COINCIDENCE LIMIT IN COUNTING LARGE SLURRY PARTICLES

RESULT

Let n be the true number of large particles per unit volume of slurry, V the sensing volume of a counter, and nₘ the number density that the counter reports. If the particles arrive as a Poisson process and overlapping particles register as one pulse (extending dead time), then

nₘ = n exp(−nV).

The reading has its maximum 1/(eV) at n = 1/V, where e is the base of natural logarithms. Every reading with 0 < nₘ < 1/(eV) belongs to two true values, one below 1/V and one above it. A second reading on a diluted sample decides between them.

PREMISES AND CONVENTIONS

(a) A particle is called large if it alone lifts the detector signal above a set threshold. Smaller particles, alone or together, leave the signal below the threshold.

(b) The centres of the large particles are placed independently and uniformly in the liquid, with mean number density n.

(c) The liquid crosses the sensing zone in plug flow with volume flow rate Q. The zone fills the whole cross-section of the channel, so each particle stays in it for the time τ = V/Q.

(d) The signal is above the threshold whenever at least one large particle has its centre in the zone, and below it otherwise. The counter adds one count each time the signal rises through the threshold.

(e) The reading nₘ is the mean number of counts divided by the volume of liquid passed, in the limit of a large volume.

The dimensionless load is x = nV, the mean number of large particles in the zone. The symbol ln denotes the natural logarithm.

PROBLEM 1. THE EMPTY ZONE

A large particle enters the sensing zone. Find the probability that the zone then holds no other large particle.

SOLUTION 1

Answer: the probability is exp(−x), with x = nV.

Proof. Let N large particles be placed in a liquid volume Ω, with n = N/Ω. Choose one of them and consider the moment at which it reaches the upstream face of the zone. The liquid in the zone is then the volume V directly ahead of the chosen particle.

Each of the other N − 1 particles lies outside this volume with probability 1 − V/Ω = 1 − x/N. The placements are independent, so all of them lie outside it with probability

(1 − x/N)^(N−1).

Let N and Ω grow at fixed n. The logarithm of this expression, (N − 1) ln(1 − x/N), tends to −x, and the probability tends to exp(−x).

PROBLEM 2. THE READING

Find the reading nₘ and the fraction of large particles that is lost from the count.

SOLUTION 2

Answer: nₘ = n exp(−nV), and the lost fraction is 1 − exp(−nV).

Proof. By premise (d), a particle that enters an empty zone makes the signal rise and adds one count. A particle that enters an occupied zone finds the signal already high and adds none. It does keep the signal high until it leaves the zone itself, so it extends the dead time.

The number of counts is therefore the number of particles that find the zone empty. By Problem 1, each particle does so with probability exp(−x). Means add even where events are not independent, so N particles give N exp(−x) counts on average. Particles in the first volume V of the liquid have less liquid ahead of them, but their share of the total is V/Ω, which tends to zero.

Division by Ω gives nₘ = n exp(−nV). The lost fraction is 1 − nₘ/n = 1 − exp(−nV).

PROBLEM 3. WHAT ONE PULSE CONTAINS

Find the mean number of large particles in a pulse, the mean duration of a pulse, and the fraction of time for which the signal is high. Use them to confirm the count rate of Problem 2.

SOLUTION 3

Answer: a pulse contains exp(x) large particles on average and lasts τ[exp(x) − 1]/x on average. The signal is high for the fraction 1 − exp(−x) of the time.

Proof. Particles arrive at the rate λ = nQ, so λτ = nV = x. In a Poisson process the gaps t between successive arrivals are independent and have the probability density λ exp(−λt). A gap exceeds τ with probability exp(−x).

A pulse continues past a given particle if the next gap is shorter than τ. It therefore contains k particles with probability

P(k) = exp(−x) [1 − exp(−x)]^(k−1), k = 1, 2, 3, …

This is a geometric distribution with mean exp(x).

The pulse lasts for the sum of its short gaps plus the time τ that the last particle spends in the zone. The mean number of short gaps is exp(x) − 1. The mean length of a gap, given that it is shorter than τ, is

g = [1/λ − (τ + 1/λ) exp(−x)] / [1 − exp(−x)].

The mean duration is then

τ + [exp(x) − 1] g = τ + [exp(x) − 1]/λ − τ = [exp(x) − 1]/λ,

which equals τ[exp(x) − 1]/x because λ = x/τ.

After the last particle has left, the mean wait for the next arrival is 1/λ, since an exponential wait has no memory. One full cycle of pulse and empty time thus lasts exp(x)/λ on average. The count rate is the inverse, λ exp(−x) = nQ exp(−nV). Division by Q returns the reading of Problem 2.

The fraction of time with a high signal is the mean pulse duration divided by the mean cycle, [exp(x) − 1]/exp(x) = 1 − exp(−x). This fraction rises steadily with x, so it fixes x without ambiguity.

PROBLEM 4. THE MAXIMUM AND THE TWO TRUE VALUES

Show that the reading has a single maximum, and find the two true values that share a reading below it.

SOLUTION 4

Answer: the maximum is nₘ = 1/(eV) at n = 1/V. If r > 1 is the ratio of the two true values that share a reading, they are

n₁ = ln r / [(r − 1)V] and n₂ = r ln r / [(r − 1)V].

Proof. Write the reading in scaled form as y = nₘV = x exp(−x). Its derivative is

dy/dx = (1 − x) exp(−x).

This is positive for x < 1 and negative for x > 1. The scaled reading therefore rises from 0 to 1/e as x goes from 0 to 1, and then falls towards 0 as x grows without bound. Each y between 0 and 1/e is taken once on the rising branch and once on the falling branch.

Let the two loads be x₁ and x₂ = r x₁. Equal readings require x₁ exp(−x₁) = r x₁ exp(−r x₁), so exp[(r − 1)x₁] = r. This gives x₁ = ln r/(r − 1), and multiplication by r gives x₂.

For r = 2 the loads are ln 2 and 2 ln 2, and both give y = (ln 2)/2.

For a given y the two loads can also be written with the Lambert function W, defined by W(z) exp[W(z)] = z. The lower load is −W₀(−y) and the upper load is −W₋₁(−y), where W₀ ≥ −1 and W₋₁ ≤ −1 are the two real branches.

Consequence. Differentiation of ln nₘ = ln n − nV at fixed V gives dn/n = (dnₘ/nₘ)/(1 − nV). A small relative error of the reading is multiplied by 1/(1 − nV), which grows without bound in magnitude as n approaches 1/V.

PROBLEM 5. DILUTION DECIDES

A sample reads a. One volume of it is made up to D volumes, D > 1, with liquid free of large particles, and then reads b. Dilution neither forms nor breaks large particles. Find n from a, b and D.

SOLUTION 5

Answer: with q = Db/a,

nV = [D/(D − 1)] ln q and n = a q^(D/(D−1)).

The true value is unique, and V is not needed to find it.

Proof. The diluted sample has the true density n/D. The two readings are

a = n exp(−x) and b = (n/D) exp(−x/D).

Their combination q = Db/a equals exp[x(1 − 1/D)]. The logarithm gives x = [D/(D − 1)] ln q. Then n = a exp(x) = a q^(D/(D−1)).

Branch test. The sample lies on the upper branch, x > 1, if and only if q > exp(1 − 1/D).

A simpler sign suffices in some cases. Dilution raises the reading, b > a, if and only if q > D, which means x > D ln D/(D − 1). This bound exceeds 1, because ln D > 1 − 1/D for D > 1: the two sides agree at D = 1, and the left side has the larger derivative, 1/D against 1/D². A reading that rises on dilution thus proves the upper branch. A reading that falls does not prove the lower branch, and q must then be used.

Error weights. From n = a (Db/a)^(D/(D−1)), small relative errors of the readings combine as

dn/n = [D/(D − 1)] db/b − [1/(D − 1)] da/a.

Neither factor depends on x, so the divergence found in Problem 4 at n = 1/V is absent here.

PROBLEM 6. THE COINCIDENCE LIMIT FOR A PERMITTED LOSS

At most a fraction p of the large particles may be lost from the count. Find the highest permitted n, the reading there, and the smallest dilution that brings a sample of load x within the limit. Does a reading below the limiting reading show that the limit is kept? Take p = 5 percent for the numbers.

SOLUTION 6

Answer: the limit is n_p = −ln(1 − p)/V, with the reading (1 − p)n_p. A sample above the limit needs the dilution D_p = x/[−ln(1 − p)]. A low reading alone does not show that the limit is kept.

Proof. The condition 1 − exp(−nV) ≤ p is equivalent to nV ≤ −ln(1 − p). At equality the counter reports the fraction 1 − p of n_p. Dilution by D divides the load by D, and x/D = −ln(1 − p) gives D_p.

For p = 5 percent the limiting load is nV = 0.0513, and the scaled reading there is nₘV = 0.0487. By Problem 4 the same reading returns on the falling branch, at nV = 4.53. Every sample with a load above that value reads lower still, although its loss is at least 98.9 percent.

PROBLEM 7. ALUMINA SLURRY AFTER PUMP-LOOP STRESS

An alumina slurry is sampled before and after circulation through a pump loop. The model counter has a sensing zone of assumed width 0.5 mm, assumed depth 0.5 mm and assumed length 0.04 mm along the flow. The assumed flow rate is 1 cm³/s. Each sample is read undiluted and after dilution by a factor D = 10. The given readings, in large particles per cm³, are:

Before the loop: undiluted 20000, diluted 2530.
After the loop: undiluted 13000, diluted 23200.

Did the number density of large particles fall or rise, and by what factor? Check the answer against the sensing volume. Find the dilution that keeps the loss at or below 5 percent.

SOLUTION 7

Answer: it rose by a factor of 12.3, although the undiluted reading fell. The stressed slurry lies on the upper branch.

Step 1: true values. The formulas of Problem 5 give:

Before the loop: q = 1.26, nV = 0.261, n = 2.60 × 10⁴ per cm³.
After the loop: q = 17.8, nV = 3.20, n = 3.20 × 10⁵ per cm³.

The branch test compares q with exp(1 − 1/D) = 2.46. The first sample lies below this value and the second above it. In the second sample the reading also rises on dilution, which by itself proves the upper branch.

Step 2: check against the sensing volume. The dimensions of the zone give V = 1.00 × 10⁻⁵ cm³, and the highest possible reading is 1/(eV) = 3.68 × 10⁴ per cm³. The volume was not used in Step 1, so it provides a test. The readings imply V = x/n, which is 1.01 × 10⁻⁵ cm³ for the first sample and 1.00 × 10⁻⁵ cm³ for the second. Both agree with the geometric value within 1 percent.

Step 3: the two candidates. With the geometric V, each undiluted reading has two solutions of x exp(−x) = nₘV. Each solution predicts a diluted reading (x/D) exp(−x/D)/V, in particles per cm³:

Before the loop, lower branch: x = 0.259, predicted 2530, given 2530.
Before the loop, upper branch: x = 2.54, predicted 1.97 × 10⁴, given 2530.
After the loop, lower branch: x = 0.151, predicted 1490, given 23200.
After the loop, upper branch: x = 3.20, predicted 2.33 × 10⁴, given 23200.

The lower branch before the loop and the upper branch after it match the given readings within 1 percent. The rejected candidates miss them by factors of 7.79 and 15.6.

If the lower branch were taken for both samples, the number density after the loop would come out as 0.583 times the earlier one. A rise would be reported as a fall.

The undiluted curve is already past its maximum at the true density of the stressed slurry, while the diluted curve is still rising there. Both curves give the reading nₘ against the true number density n of the undiluted sample, for V = 1.00 × 10⁻⁵ cm³ and D = 10. The given readings are marked at the values of n from Step 1.

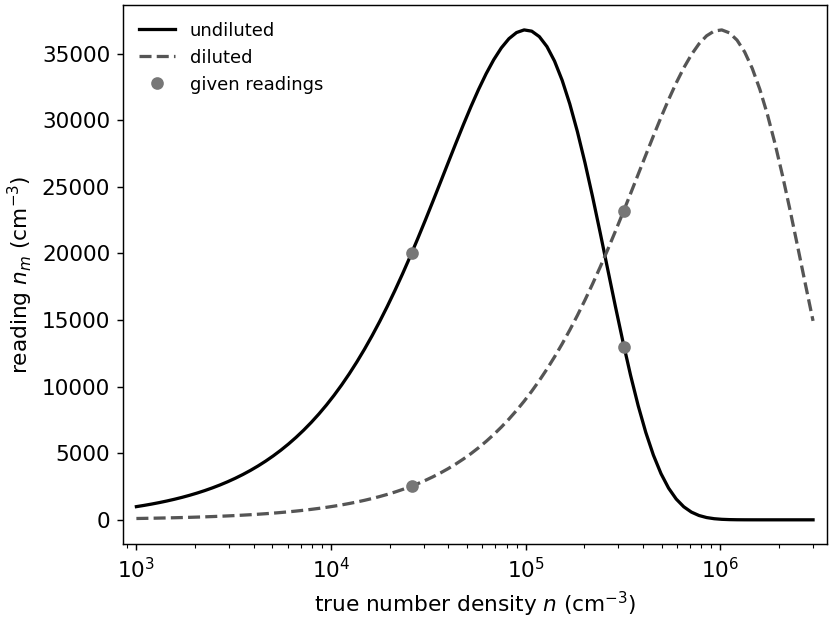

Step 4: what the counter sees. By Problem 3, a pulse from the undiluted stressed slurry contains 24.6 large particles on average. With τ = V/Q = 1.00 × 10⁻⁵ s, it lasts 7.36 × 10⁻⁵ s on average. The signal is high for 95.9 percent of the time.

Step 5: the dilution needed. By Problem 6, a loss of at most 5 percent requires D ≥ 5.09 before the loop and D ≥ 62.4 after it. The dilution by 10 meets the requirement for the first sample. For the second it leaves a loss of 27.4 percent, which the formula of Problem 5 takes into account.

These numbers belong to the model counter and the given readings, under premises (a) to (e) and the dilution premise of Problem 5.